# Do channelled ions damage the crystal as much as the others?

**Case.** As into Si, 80 keV, target at 100 K. I want the channelled dose $\Phi_{ch}$ accumulated by total dose $\Phi$. An ion counts as channelled if it crosses a fixed surface layer without leaving its channel. All other ions I call random. Doses are per unit area, and I work with mean values.

## Where the assumption enters

Let $N$ be the number of displaced atoms per unit area in the layer. I give each one a constant dechannelling cross-section $s$, so the instantaneous channelled fraction is

$$f=f_0e^{-sN},\qquad 0<f_0<1 .$$

I also take damage to be additive, with no recovery between ions. If every ion leaves the same number $\nu_r$ of displaced atoms in the layer, then $N=\nu_r\Phi$. With $\beta=s\nu_r$, integrating $f$ over dose gives

$$\Phi_{ch}^{(0)}=\frac{f_0}{\beta}\,w,\qquad w=1-e^{-\beta\Phi}.$$

This saturates at $f_0/\beta$, and its share of the total dose finally falls as $1/\Phi$.

The assumption I question sits in $N=\nu_r\Phi$: a channelled ion is charged with the same damage as a random one.

## Dropping it

Let a channelled ion leave $\nu_c=(1-\eta)\nu_r$ displaced atoms, with $0<\eta\le1$. I keep $\beta=s\nu_r$, so $\beta$ now refers to random ions. Then

$$N=\nu_r(\Phi-\Phi_{ch})+\nu_c\Phi_{ch}=\nu_r(\Phi-\eta\Phi_{ch}),$$

and the channelled dose feeds back on its own growth:

$$\frac{d\Phi_{ch}}{d\Phi}=f_0e^{-\beta\Phi}e^{\beta\eta\Phi_{ch}} .$$

The variables separate. Integrating from zero dose,

$$\frac{1-e^{-\beta\eta\Phi_{ch}}}{\beta\eta}=\frac{f_0}{\beta}\,w
\quad\Longrightarrow\quad
\Phi_{ch}=-\frac{1}{\beta\eta}\ln\left(1-\eta f_0w\right).$$

Since $\eta f_0w<1$, I can expand the logarithm:

$$\Phi_{ch}=\Phi_{ch}^{(0)}\left[1+\tfrac12\eta f_0w+O\big((\eta f_0w)^2\big)\right].$$

So the first relative correction is $\tfrac12\eta f_0(1-e^{-\beta\Phi})$. It vanishes at zero dose, because no damage has yet been miscounted, and grows to $\tfrac12\eta f_0$ at saturation. Every term of the series is positive, so at fixed $\beta$ the original formula underestimates the channelled dose.

Saturation survives, at

$$\Phi_{ch}^{sat}=-\frac{\ln(1-\eta f_0)}{\beta\eta}.$$

The final $1/\Phi$ fall of the channelled share survives too, with this larger numerator.

## Size in this case

I need a model for the parameters, and the results below belong to that model. I assume:

- an initial channelled fraction $f_0=$ 0.4;
- a fraction 0.5 of the ion energy $E$ going into displacement damage in the layer for a random ion, and 0.1 for a channelled one;
- a linear displacement rule $\nu=\kappa gE/(2E_d)$, where $g$ is that energy fraction, with $\kappa=$ 0.8 and $E_d=$ 15 eV;
- a cross-section $s=$ 1 × 10⁻¹⁷ cm$^2$ per displaced atom.

These give $\nu_r=$ 1070 and $\nu_c=$ 213 displaced atoms per ion, hence $\eta=$ 0.80 and $\beta=$ 1.07 × 10⁻¹⁴ cm$^2$. The uncorrected saturation dose is 3.75 × 10¹³ cm$^{-2}$.

| $\Phi$ (cm$^{-2}$) | $\Phi_{ch}^{(0)}$ (cm$^{-2}$) | First correction (%) | Full correction (%) |
|---|---|---|---|
| 1 × 10¹³ | 3.79 × 10¹² | 1.62 | 1.65 |
| 1 × 10¹⁴ | 2.46 × 10¹³ | 10.5 | 12.2 |
| 1 × 10¹⁵ | 3.75 × 10¹³ | 16.0 | 20.5 |

At saturation the first correction is 16 %, and the full logarithm gives 20.5 %. The corrected saturation dose is 4.52 × 10¹³ cm$^{-2}$.

I now bound the effect of $\eta$. The full correction rises with $\eta$, and $\eta=1$ means that channelled ions leave no damage in the layer. For the same $f_0$ and $\beta$, that limit raises the saturation dose by 27.7 %.

## Which $\beta$ did I hold fixed?

The sign of the correction depends on this. Suppose I take $\beta$ from the initial logarithmic slope of $f$ instead. From $\ln f=\ln f_0-\beta(\Phi-\eta\Phi_{ch})$,

$$\beta_i\equiv-\left.\frac{d\ln f}{d\Phi}\right|_{\Phi=0}=\beta(1-\eta f_0).$$

Writing the saturation dose in terms of $\beta_i$,

$$\Phi_{ch}^{sat}=-\frac{f_0}{\beta_i}\,\frac{(1-\eta f_0)\ln(1-\eta f_0)}{\eta f_0}
=\frac{f_0}{\beta_i}\left[1-\tfrac12\eta f_0+O\big((\eta f_0)^2\big)\right].$$

Now the simple estimate $f_0/\beta_i$ is too high. In the model the true saturation dose lies 18.0 % below it. The reason is that the initial slope samples the beam at its largest channelled fraction, when the mean damage per ion is lowest. As channelling fades, each ion does more damage on average, and $f$ falls faster than the initial slope predicts.

The corrected channelled dose runs between the two simple estimates, which separate as the total dose grows. All three curves use the model values $f_0=$ 0.4, $\eta=$ 0.80 and $\beta=$ 1.07 × 10⁻¹⁴ cm$^2$. The simple formula for $\Phi_{ch}^{(0)}$ is drawn once with $\beta$ and once with $\beta_i$ in its place.

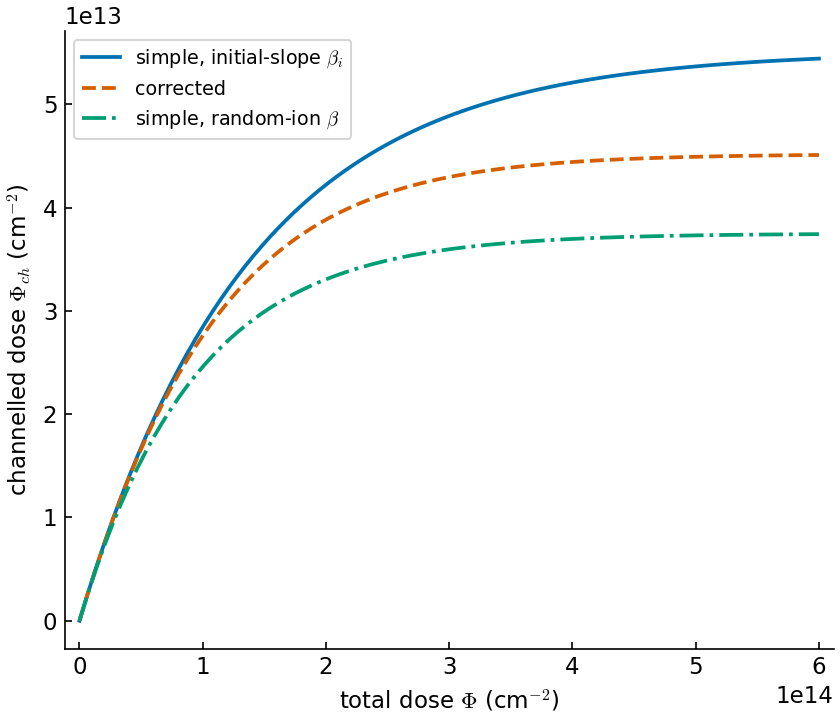

My working rule: with a random-ion $\beta$, multiply $f_0/\beta$ by $1+\tfrac12\eta f_0$; with an initial-slope $\beta_i$, multiply $f_0/\beta_i$ by $1-\tfrac12\eta f_0$. Both are first order in $\eta f_0$.